\section*{Question: can fringing capacitances give both the dielectric thickness and the spacer permittivity?}

I have a model gate with a vertical metal sidewall of height $h$. Its lower edge lies a distance $t$ above the plane of the source, and a silicon nitride spacer fills the corner outside. I know neither $t$ nor the relative permittivity $\kappa$ of the spacer. What I have is the outer fringing capacitance per unit gate width for three sidewall heights, the tallest being the full gate:

\begin{center}
\begin{tabular}{ccc}
$i$ & $h_i$ (nm) & $C_i$ (pF/m) \\
\hline
1 & 10 & 70.9 \\
2 & 25 & 102.9 \\
3 & 50 & 128.4
\end{tabular}
\end{center}

The readings are made up for an exercise and rounded to one decimal. Each counts the charge on one sidewall only and has an independent error with standard uncertainty $u=0.3$ pF/m, rounding included. The heights are exact, and $t$ and $\kappa$ are the same in all three cases. Field lines may be taken as quarter circles. How do I get $t$ and $\kappa$, and how far can I trust them?

\section*{Answer}

Yes. The ratio of two readings gives $t$, either reading then gives $\kappa$, and the third reading tests the model.

\subsection*{The capacitance of the sidewall}

Put the origin where the downward extension of the sidewall meets the source plane. Let $x$ run outward along the source and $z$ upward along the sidewall. With the source at potential 0 and the gate at $V$, the potential whose field lines are quarter circles about the origin is
\begin{equation}
\phi(x,z)=V\left(1-\frac{2}{\pi}\arctan\frac{x}{z}\right).
\end{equation}
It satisfies Laplace's equation, equals $V$ at $x=0$ and tends to 0 at $z\to0$ for $x>0$. The model uses this field for the lines that start on the metal, $t<z<t+h$, and takes them to run wholly through the spacer, of absolute permittivity $\varepsilon=\kappa\varepsilon_0$. The outward field at the sidewall is $E_x=\frac{2}{\pi}\,\frac{V}{z}$, so the surface charge density is $\varepsilon E_x$, and
\begin{equation}
C=\frac{1}{V}\int_t^{t+h}\frac{2\varepsilon V}{\pi z}\,dz
=\frac{2\kappa\varepsilon_0}{\pi}\,\ln\!\left(1+\frac{h}{t}\right)
\label{eq:C}
\end{equation}
per unit width and per sidewall.

\subsection*{Solving for the two unknowns}

Write $L_i=\ln(1+h_i/t)$. Dividing reading 3 by reading 1 removes $\kappa$:
\begin{equation}
\frac{L_3}{L_1}=\frac{C_3}{C_1}=1.811.
\label{eq:ratio}
\end{equation}
To see that this has one solution, differentiate the logarithm of $L_i$:
\begin{equation}
\frac{d\ln L_i}{d\ln t}=-s_i,\qquad
s_i=\frac{h_i}{(t+h_i)L_i}=\frac{1-e^{-L_i}}{L_i}
=\frac{1}{L_i}\int_0^{L_i}e^{-v}\,dv .
\end{equation}
So $s_i$ is the mean of the decreasing function $e^{-v}$ over $0<v<L_i$, and it falls as $L_i$ grows. Since $h_3>h_1$, we have $s_1>s_3$, and $L_3/L_1$ rises steadily with $t$. Its limits are 1 for $t\to0$ and $h_3/h_1$ for $t\to\infty$. A measured ratio between these limits therefore fixes a single $t$.

At $t=1$ nm the left side of \eqref{eq:ratio} is 1.640, and at $t=4$ nm it is 2.078. The measured ratio lies between them, and closing the bracket numerically gives
\begin{equation}
t=1.95\ \text{nm},\qquad
\kappa=\frac{\pi C_1}{2\varepsilon_0L_1}=6.94.
\end{equation}

\subsection*{How errors in the readings carry through}

Let $c_i=\delta C_i/C_i$ be the relative error of a reading. To first order, \eqref{eq:C} gives
\begin{equation}
c_i=\frac{\delta\kappa}{\kappa}-s_i\,\frac{\delta t}{t},\qquad i=1,3.
\end{equation}
Solving this pair,
\begin{equation}
\frac{\delta t}{t}=\frac{c_3-c_1}{s_1-s_3},\qquad
\frac{\delta\kappa}{\kappa}=\frac{s_1c_3-s_3c_1}{s_1-s_3}.
\label{eq:errors}
\end{equation}
Here $s_1=0.462$ and $s_3=0.293$, so the relative error of the ratio $C_3/C_1$ reaches $t$ multiplied by $1/(s_1-s_3)=5.94$.

For independent errors with relative standard uncertainties $r_i=u/C_i$, the variances add:
\begin{equation}
\frac{u_t}{t}=\frac{\sqrt{r_1^2+r_3^2}}{s_1-s_3},\qquad
\frac{u_\kappa}{\kappa}=\frac{\sqrt{s_3^2r_1^2+s_1^2r_3^2}}{s_1-s_3}.
\end{equation}
The result is
\begin{equation}
t=(1.95\pm0.06)\ \text{nm},\qquad
\kappa=6.94\pm0.07,
\end{equation}
or relative uncertainties of 2.9\% and 0.98\%. These are parameters of the model gate, inferred from made-up readings.

The two errors are not independent. Multiplying the expressions in \eqref{eq:errors} and averaging gives the correlation coefficient
\begin{equation}
\frac{s_3r_1^2+s_1r_3^2}
{\sqrt{r_1^2+r_3^2}\,\sqrt{s_3^2r_1^2+s_1^2r_3^2}}=0.98.
\end{equation}
It is positive: a thickness that comes out too large goes, on average, with a permittivity that comes out too large, because the two changes act oppositely on $C$.

\subsection*{Errors shared by the readings}

Shared errors follow from \eqref{eq:errors} too, but they must be inserted with their signs.

\begin{itemize}
\item A common scale error has $c_1=c_3$. It cancels in $t$ and passes unchanged into $\kappa$.
\item A common additive offset $b$ has $c_i=b/C_i$. It shifts the inferred thickness by
\begin{equation}
\delta t=\frac{t\,b}{s_1-s_3}\left(\frac{1}{C_3}-\frac{1}{C_1}\right).
\end{equation}
For $b=1$ pF/m this is $-0.073$ nm. A positive offset makes the dielectric look too thin, since $C_3>C_1$.
\end{itemize}

\subsection*{The reading that was held back}

Reading 2 has not been used so far. The inferred pair predicts $C_2^{\rm pred}=102.7$ pF/m. For its uncertainty, insert \eqref{eq:errors} into the first-order change of \eqref{eq:C} at $h_2$:
\begin{equation}
\frac{\delta C_2^{\rm pred}}{C_2^{\rm pred}}=w\,c_1+(1-w)\,c_3,\qquad
w=\frac{s_2-s_3}{s_1-s_3}=0.356.
\end{equation}
The weights are positive and add to 1, so the prediction is an interpolation and the large factor $1/(s_1-s_3)$ does not amplify its error. Its standard uncertainty is
\begin{equation}
u_{\rm pred}=C_2^{\rm pred}\sqrt{w^2r_1^2+(1-w)^2r_3^2}=0.22\ \text{pF/m}.
\end{equation}
Treating the errors of $t$ and $\kappa$ as independent would have given 1.4 pF/m, so quote the correlation along with the two uncertainties.

The reading minus the prediction is 0.18 pF/m. Reading 2 has its own independent error, so the standard uncertainty of this difference is $\sqrt{u^2+u_{\rm pred}^2}=0.37$ pF/m. The difference is smaller than that, and the three readings are consistent with one $t$ and one $\kappa$.

This test of reading 2 can be seen by solving \eqref{eq:C} for $\kappa$ as a function of $t$, plotted here close to the solution for each $C_i$ at its height $h_i$, and also for $C_2\pm u$ at $h_2$. The curves of readings 1 and 3 cross at the inferred $t=1.95$ nm. The crossing lies slightly below the curve of reading 2 but above the one for $C_2-u$, so the miss is smaller than the uncertainty of reading 2 alone.

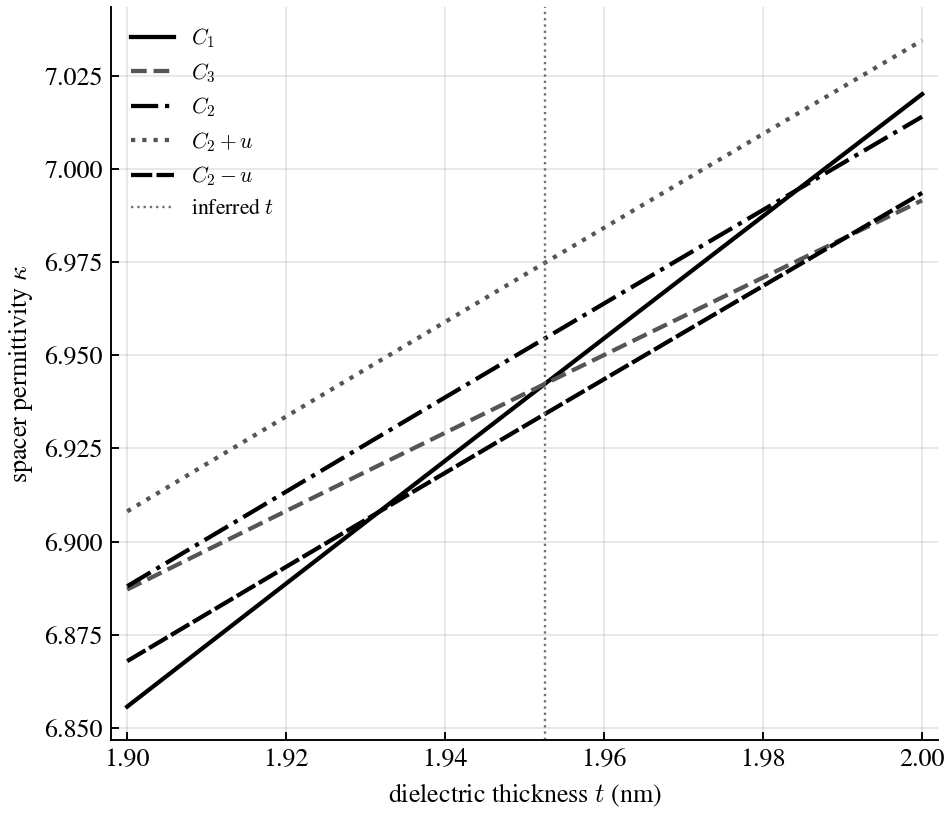

